## Plasma frequency and relaxation time from near-infrared data

Two numbers characterise the free carriers of a wiring metal in the Drude model: the plasma frequency $\omega_p$ and the relaxation time $\tau$. Here both are inferred from the absorptivity of a thick film and from the transmittance of thin ones. A resistance reading, held back from the inference, then tests the result.

### The data

The metal is a model system. Its readings are made for this exercise and rounded as data are. Light falls at normal incidence from vacuum, and $\lambda$ is the vacuum wavelength.

A film of thickness $t=$ 300 nm gives these absorptivities, each with standard error 0.0005:

| $\lambda$ (nm) | absorptivity $A$ |
|---|---|
| 1200 | 0.0186 |
| 1500 | 0.0177 |
| 1800 | 0.0183 |
| 2100 | 0.0180 |

Three thinner films of the same metal lie on a nonabsorbing substrate whose rear face returns no light. The transmittance $T$ is the fraction of the incident power that enters the substrate. At 1500 nm the readings are:

| thickness $d$ (nm) | transmittance $T$ |
|---|---|
| 60 | 8.52 × 10⁻⁴ |
| 80 | 1.33 × 10⁻⁴ |
| 100 | 2.24 × 10⁻⁵ |

Each thin-film thickness has standard error $u_d=$ 0.5 nm, and each transmittance has relative standard error $s_T=$ 4 percent. The sheet resistance of the thick film is $R_s=$ 0.257 Ω with standard error 0.003 Ω, and its thickness has standard error 3 nm. All errors are taken as independent and Gaussian.

### The model

Fields vary as $e^{-i\omega t'}$, with $t'$ the time, and the complex refractive index is $n+ik$. The metal is isotropic and nonmagnetic, the current at a point follows the field at that point, and the bound electrons contribute nothing to the permittivity. Carriers of density $N$, mass $m$ and charge $-e$ obey

$$m\dot v=-eE-\frac{mv}{\tau}.$$

The conductivity is therefore $\sigma=\varepsilon_0\omega_p^2\tau/(1-i\omega\tau)$ with $\omega_p^2=Ne^2/(\varepsilon_0 m)$, and the relative permittivity is

$$\varepsilon=1+\frac{i\sigma}{\varepsilon_0\omega}=1-\frac{\omega_p^2}{\omega^2+i\omega/\tau}.$$

In the relaxation regime, $1/\tau\ll\omega\ll\omega_p$, the leading real and imaginary parts are

$$n^2-k^2=-\frac{\omega_p^2}{\omega^2},\qquad 2nk=\frac{\omega_p^2}{\omega^3\tau}.$$

Their ratio shows that $n\ll k$, so that

$$k=\frac{\omega_p}{\omega},\qquad n=\frac{\omega_p}{2\omega^2\tau}.$$

The field inside the metal decays as $e^{-\omega kz/c}=e^{-z/\delta}$, with the field depth

$$\delta=\frac{c}{\omega_p}.$$

The intensity decays twice as fast, with depth $\delta/2$. For a film thick enough to act as a half-space, the absorptivity is $A=1-R$, where $R$ is the reflectance:

$$A=1-\frac{(n-1)^2+k^2}{(n+1)^2+k^2}=\frac{4n}{(n+1)^2+k^2}\simeq\frac{4n}{k^2}=\frac{2}{\omega_p\tau}.$$

The last step uses $k\gg1$ and $k\gg n$. The frequency has dropped out.

Joule heating gives the same result and shows why. An incident amplitude $E_0$ produces the amplitude $2E_0/|1+n+ik|\simeq2E_0\omega/\omega_p$ just inside the surface. The dissipative conductivity is $\operatorname{Re}\sigma\simeq\varepsilon_0\omega_p^2/(\omega^2\tau)$. Dividing the absorbed power per area by the incident intensity gives

$$A=\frac{\displaystyle\int_0^\infty\frac12\,\frac{\varepsilon_0\omega_p^2}{\omega^2\tau}\,\frac{4\omega^2E_0^2}{\omega_p^2}\,e^{-2z/\delta}\,dz}{\frac12\varepsilon_0cE_0^2}=\frac{2}{\omega_p\tau}.$$

The squared field at the surface grows as $\omega^2$, the dissipative conductivity falls as $\omega^{-2}$, and the depth is constant.

### Do the data belong to this regime?

With equal errors, the best constant absorptivity is the mean, $\bar A=$ 0.0181, with standard error 2.5 × 10⁻⁴. The sum of squared residuals, each divided by its standard error, is $\chi^2=$ 1.80. Four readings and one fitted constant leave three degrees of freedom, for which the expected value is 3.

The opposite regime, $\omega\tau\ll1$, offers an alternative. For a good conductor the Hagen–Rubens law then gives $A=\sqrt{8\varepsilon_0\omega/\sigma_0}$, where $\sigma_0=\varepsilon_0\omega_p^2\tau$ is the dc conductivity. Fitting $A=C\sqrt\omega$ with free $C$ gives $\chi^2=$ 50.2, more than ten times the expected value. The readings thus favour the constant over the square-root law.

The absorptivity $A$ of the film of thickness $t=$ 300 nm is plotted against the vacuum wavelength, together with the mean $\bar A$ and the fitted square-root law. The readings scatter about the mean without a steady trend, whereas the square-root law runs above the two at shorter wavelengths and below the two at longer ones.

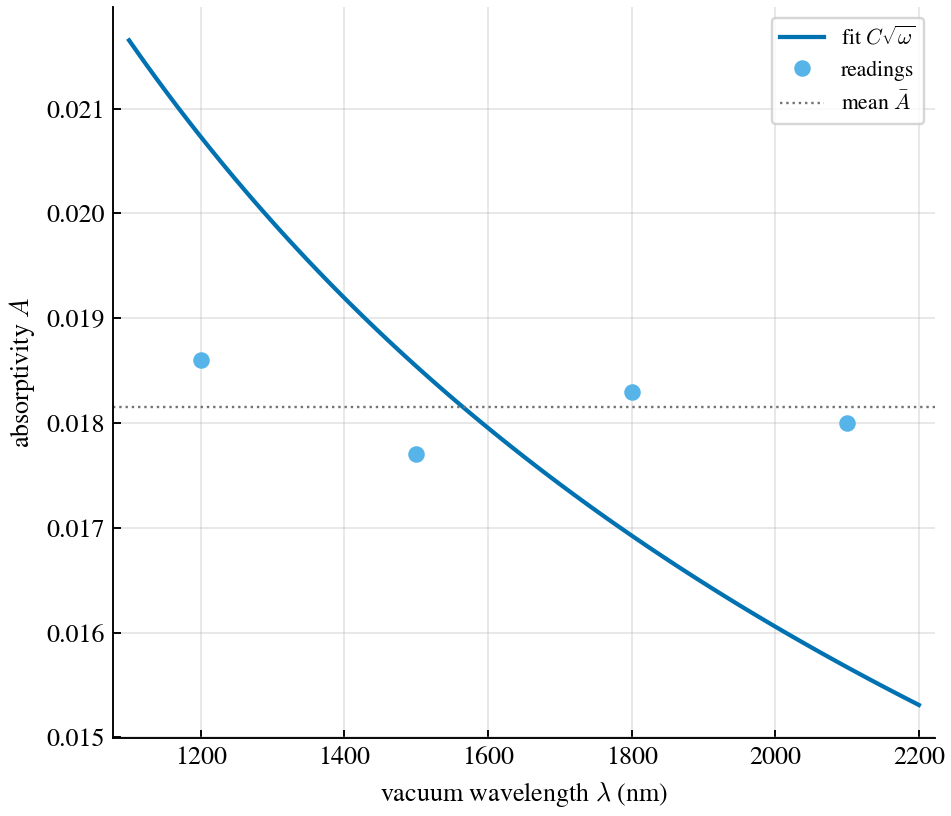

### From transmittance to field depth

Let $r$ and $r'$ be the amplitude reflection coefficients inside the film at its two faces. Summing the multiple reflections gives

$$T=\frac{T_0e^{-2d/\delta}}{\left|1-rr'e^{2i(n+ik)\omega d/c}\right|^2},$$

where $T_0$ does not depend on $d$. If the denominator is set to one, $\ln T$ is linear in $d$ with slope $-2/\delta$.

The thicknesses are equally spaced, and every point has the same effective error $\sqrt{s_T^2+(2u_d/\delta)^2}$ in $\ln T$. The middle point then drops out of the least-squares slope. With $D=d_3-d_1$ and $L=\ln(T_1/T_3)$,

$$\delta=\frac{2D}{L}.$$

The data give $\delta=$ 22.0 nm.

The middle point tests the linearity. Its $\ln T$ differs from the mean of the outer two by −0.038, in magnitude less than the standard error of this difference, 0.074.

The denominator can be bounded. Since $n>0$ and both outer media have real positive indices, $|r|<1$ and $|r'|<1$. The logarithm of the denominator therefore has magnitude below $-2\ln(1-e^{-2d/\delta})$. Adding the bounds for the outer films and dividing by $L$ limits the relative change in $\delta$, to first order, to 0.24 percent.

### Inversion

The two leading-order relations invert to

$$\omega_p=\frac c\delta,\qquad \tau=\frac{2}{\bar A\,\omega_p}=\frac{2\delta}{c\bar A}.$$

The inferred parameters are

- $\omega_p=$ 1.36 × 10¹⁶ s⁻¹, or $\hbar\omega_p=$ 8.97 eV;
- $\tau=$ 8.08 fs.

Optical data of this kind determine $N/m$, not $N$ and $m$ separately. With $m_e$ the free-electron mass,

$$N\frac{m_e}{m}=\frac{\varepsilon_0m_e\omega_p^2}{e^2},$$

which here equals 5.84 × 10²² cm⁻³.

The premises can now be examined. Over the four wavelengths $\omega\tau$ runs from 7.25 to 12.7, and $\omega_p/\omega$ from 8.69 to 15.2. For the thick film the factor $e^{-2t/\delta}$ is 1.4 × 10⁻¹², which supports its treatment as a half-space.

### How the errors carry through

Let $s_x$ denote the relative standard error of $x$. Errors are propagated to first order. Differentiating $\ln\delta=\ln2+\ln D-\ln L$ gives

$$s_\delta^2=\frac{2u_d^2}{D^2}+\frac{2s_T^2}{L^2}.$$

The thicknesses contribute 1.8 percent and the transmittances 1.6 percent. In quadrature, $s_\delta=$ 2.4 percent. The averaged absorptivity has $s_A=$ 1.4 percent.

Because $L=2D/\delta$, both terms of $s_\delta^2$ vary as $1/D^2$. Doubling the thickness difference at fixed $u_d$ and $s_T$ therefore halves $s_\delta$.

For the parameters, the logarithmic differentials are

$$\begin{pmatrix}d\ln\omega_p\\ d\ln\tau\end{pmatrix}=\begin{pmatrix}-1&0\\1&-1\end{pmatrix}\begin{pmatrix}d\ln\delta\\ d\ln\bar A\end{pmatrix}.$$

Since $\delta$ and $\bar A$ have independent errors, the covariance matrix of $(\ln\omega_p,\ln\tau)$ is

$$V=\begin{pmatrix}s_\delta^2&-s_\delta^2\\-s_\delta^2&s_\delta^2+s_A^2\end{pmatrix}.$$

The standard errors are 3.2 × 10¹⁴ s⁻¹ for $\omega_p$ and 0.22 fs for $\tau$. The relative error of $N/m$ is $2s_\delta$, or 4.7 percent. The correlation coefficient of $\ln\omega_p$ and $\ln\tau$ is

$$-\frac{s_\delta}{\sqrt{s_\delta^2+s_A^2}},$$

with the value −0.86. An overestimate of $\delta$ lowers $\omega_p$ and raises $\tau$ by the same factor. The product $\omega_p\tau=2/\bar A$ is untouched by it and has relative error $s_A$.

### A test by the dc resistivity

The inferred parameters predict the dc resistivity of the thick film:

$$\rho_{\rm opt}=\frac{1}{\varepsilon_0\omega_p^2\tau}=\frac{\bar A\,\delta}{2\varepsilon_0c}.$$

Its relative variance is $s_\delta^2+s_A^2$, which gives 2.7 percent. If the covariance in $V$ were dropped, the variance would come out as $5s_\delta^2+s_A^2$ and the error as 5.4 percent. The correlation must therefore be reported with the parameters.

The prediction is $\rho_{\rm opt}=$ 7.52 × 10⁻⁸ Ω m. The electrical reading gives $\rho_{\rm dc}=R_st=$ 7.71 × 10⁻⁸ Ω m, with relative error 1.5 percent. The two differ by 0.82 of the standard error of their difference, so the test is passed.

The test has a blind spot. If all thicknesses, thin and thick, carry a common factor $1+\eta$, both $\delta$ and $t$ acquire it, and $\rho_{\rm dc}/\rho_{\rm opt}$ does not change. The inferred $\omega_p$ is nevertheless divided by $1+\eta$, and $\tau$ is multiplied by it. A common factor in the absorptivities, by contrast, does change the ratio.

### Bias of the leading-order inversion

The inversion used leading-order relations, so it can be tested on data with known parameters. Insert the inferred $\omega_p$ and $\tau$ into the full Drude permittivity, calculate the half-space absorptivity at the four wavelengths and the field depth $c/(\omega k)$ at 1500 nm, and invert these values as before. The returned $\omega_p$ is too low by 0.79 percent, and the returned $\tau$ is too high by 1.5 percent. Each bias is smaller than the corresponding standard error.

### Result

Within the stated Drude model and at leading order in the relaxation regime, the data yield

| parameter | value | standard error |
|---|---|---|
| $\omega_p$ (s⁻¹) | 1.36 × 10¹⁶ | 3.2 × 10¹⁴ |
| $\tau$ (fs) | 8.08 | 0.22 |
| $N m_e/m$ (cm⁻³) | 5.84 × 10²² | 2.8 × 10²¹ |

The correlation coefficient of $\omega_p$ and $\tau$ is −0.86. The field depth fixes $\omega_p$, and the frequency-independent absorptivity then fixes $\tau$.